Backscattering and the Sagnac splitting of a ring resonator

A circular ring of diameter D rotates at angular rate Ω > 0 about its normal. If its two counter-propagating waves are independent, their resonance frequencies differ by

S = DΩ/(λ n_g),

where λ is the vacuum wavelength and n_g the group index of the guided mode. S is an ordinary frequency in Hz, with Ω in rad/s. The assumption examined here is the independence of the two waves. A reflector in the guide couples them and changes the splitting.

**Where the assumption enters**

Let the guide be thin, lossless and at rest in the rotating frame, with propagation constant β(ω) at angular frequency ω. Work to first order in v/c, where v = ΩD/2 is the rim speed. Let x be the position along the rim in the rotating frame and t the time of the non-rotating inertial frame. A local inertial frame moving with the rim has time t′ = t − vx/c², so a co-rotating wave has the phase

βx − ωt′ = (β + ωv/c²)x − ωt.

For the counter-rotating wave the term in v changes sign. Over the circumference πD the two waves therefore gather the phases

φ± = φ ± δ, with φ = πDβ(ω) and δ = πωΩD²/(2c²) = π²ΩD²/(λc).

The upper sign belongs to the co-rotating wave.

Let ω₀ = 2πν₀ be a resonance of the ring at rest, so that πDβ(ω₀) = 2πm with integer m. Since dβ/dω = n_g/c, linearising about ω₀ gives

φ − 2πm = 2π(ν − ν₀)/F, with F = c/(πD n_g).

F is the free spectral range, and δ is evaluated at ω₀. Now comes the assumption: each wave is required to close on itself separately, φ+ = 2πm and φ− = 2πm. This gives φ − 2πm = ∓δ and the splitting Fδ/π = DΩ/(λ n_g) = S.

**Dropping the assumption**

Place one lossless, reciprocal and symmetric point reflector in the ring. Its amplitude transmission is τ = √(1 − r²) and its amplitude reflection is ir, with r real, positive and constant across the doublet. Let a and b be the amplitudes of the co-rotating and counter-rotating waves arriving at the reflector. After one turn they must reproduce themselves:

a = exp(iφ+)(τa + irb)
b = exp(iφ−)(τb + ira).

A non-zero solution requires

1 − τ[exp(iφ+) + exp(iφ−)] + (τ² + r²) exp(2iφ) = 0.

With τ² + r² = 1, division by 2 exp(iφ) leaves

cos φ = √(1 − r²) cos δ.

The resonances lie at φ = 2πm ± θ, where cos θ equals the right-hand side. For small r and δ, expanding both sides to second order gives θ² = δ² + r². The splitting Δν = Fθ/π is then

Δν = √(S² + B²), with B = Fr/π = rc/(π²D n_g).

Reflection and rotation add in quadrature. For r ≪ δ, which is the same as B ≪ S, the first correction is

Δν ≈ S + B²/(2S) = S[1 + r²/(2δ²)].

The correction is positive and quadratic in r. Its relative size does not depend on n_g, because S and B both scale as 1/n_g.

**Size in a 10 mm indium phosphide ring**

Take D = 10 mm, λ = 1550 nm and Ω = 1 rad/s. The model assumes a group index n_g = 3.7 and a power reflectance r² = 10⁻⁶. The numbers below that depend on these values belong to the model.

| Quantity | Value |
|---|---|
| Half phase difference δ | 2.12 × 10⁻⁶ |
| Reflection amplitude r | 0.00100 |
| Splitting of independent waves S | 1.74 kHz |
| Splitting from reflection alone B | 821 kHz |
| Correction Δν − S | 819 kHz |

Here r exceeds δ, so the weak-reflection expansion does not apply and the square root must be used. The correction is 470 times S itself. Rotation raises the splitting above its value at rest by Δν − B = 1.85 Hz, in place of the full S.

The two contributions are equal at

Ω_B = rλc/(π²D²) = 471 rad/s.

Below this rate reflection dominates the doublet; above it rotation does. The response to a change in rotation rate follows by differentiation:

dΔν/dΩ = [D/(λ n_g)] S/Δν.

At the chosen rate it is the fraction 0.00212 of the response of independent waves.

The splitting Δν starts out flat at the reflection value B and, beyond Ω_B, approaches the line S of independent waves from above. The curves show Δν, S and B against the rotation rate Ω, with D = 10 mm, λ = 1550 nm, n_g = 3.7 and r² = 10⁻⁶ held fixed.

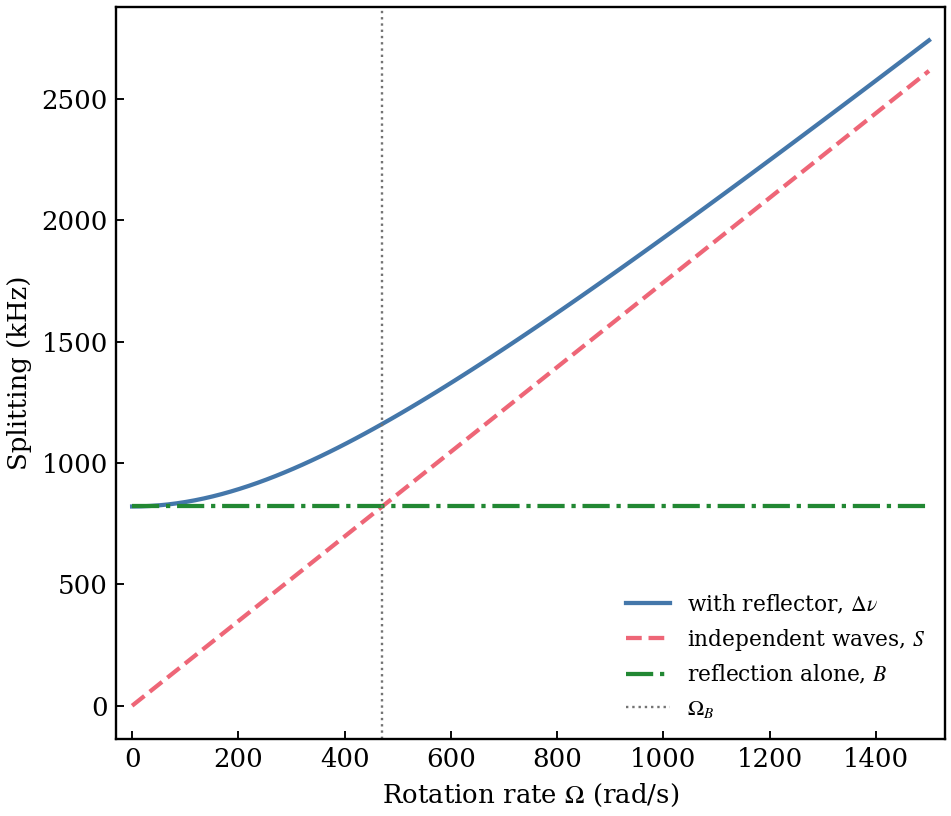

The first correction also sets a condition for using S at this rate. For a relative error of 0.01, r²/(2δ²) must equal 0.01, which requires a power reflectance r² = 2 × 0.01 × δ² = 9.0 × 10⁻¹⁴. The independence of the two waves is thus a condition on r/δ: a small reflectance does not secure it unless r is also small compared with the Sagnac phase δ.